# Three shortcuts to the transition line

Sixth-order Landau model, only the quadratic coefficient temperature-dependent, field along the polar axis.

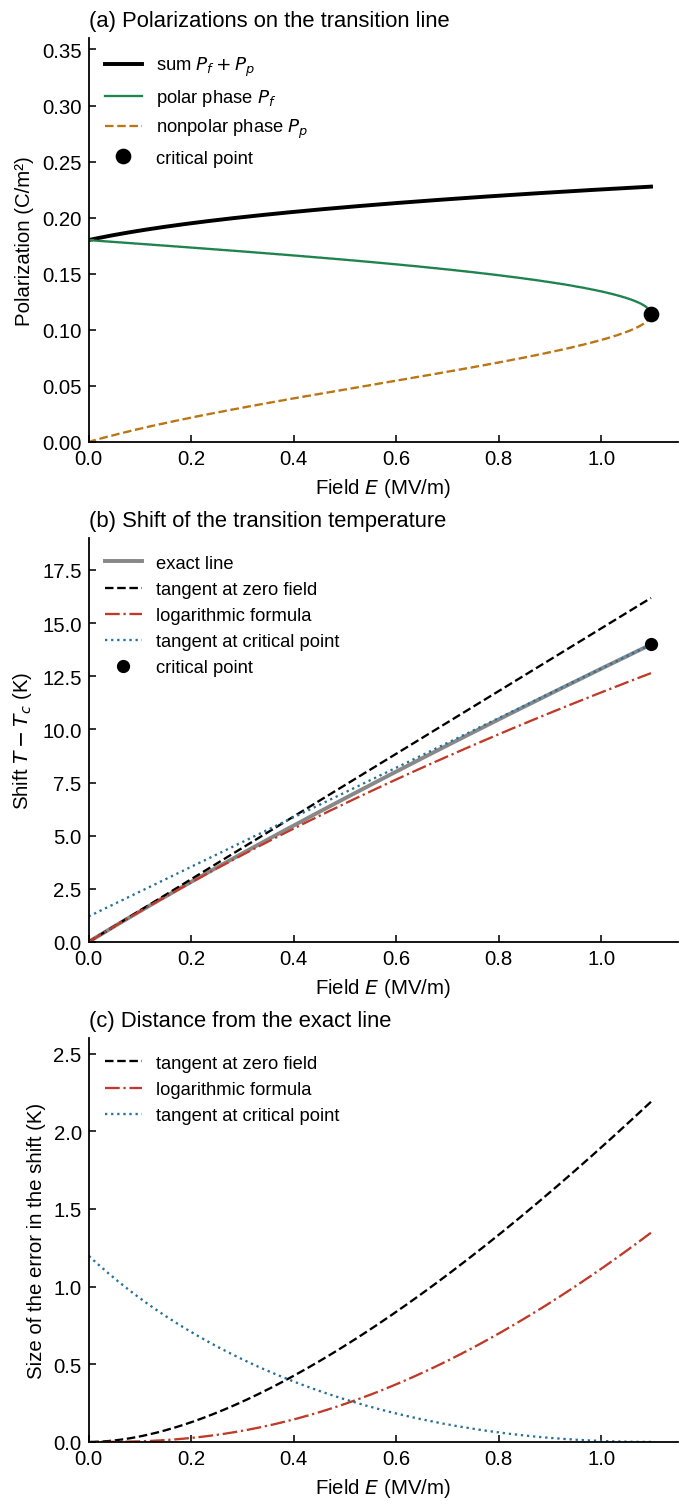

Odd: in (c) the blue dotted error lies almost flat near the critical point, exactly where the green and orange branches in (a) turn vertical. Why does a straight line work so well there?

Clausius–Clapeyron gives $dT/dE = 2\varepsilon_0 C/(P_f+P_p)$, with $C$ the Curie constant. Only the sum matters, and the branches' opposite square-root parts cancel in it.

Test: from 0.8 MV/m to the end, the black curve in (a) climbs about 0.008 C/m² in 0.3 MV/m, or 0.027 C/m² per MV/m. With the end slope of 11.7 K per MV/m, the tangent's error at 0.8 MV/m should be

$$\tfrac12\times11.7\times\frac{0.027}{0.228}\times0.3^2\approx0.06\ \text{K}.$$

The blue curve agrees.

So which to use?

- **Logarithmic formula** (sum grows at its initial rate): most accurate from zero field up to the red–blue crossing in (c).
- **Critical tangent:** most accurate beyond it. Switching at the crossing keeps the error to about a quarter of a kelvin along the whole line.
- **Zero-field tangent:** never the most accurate at finite field, but the cheapest. It needs only $C$ and the zero-field jump; the other two also need the gap between transition and Curie–Weiss temperatures.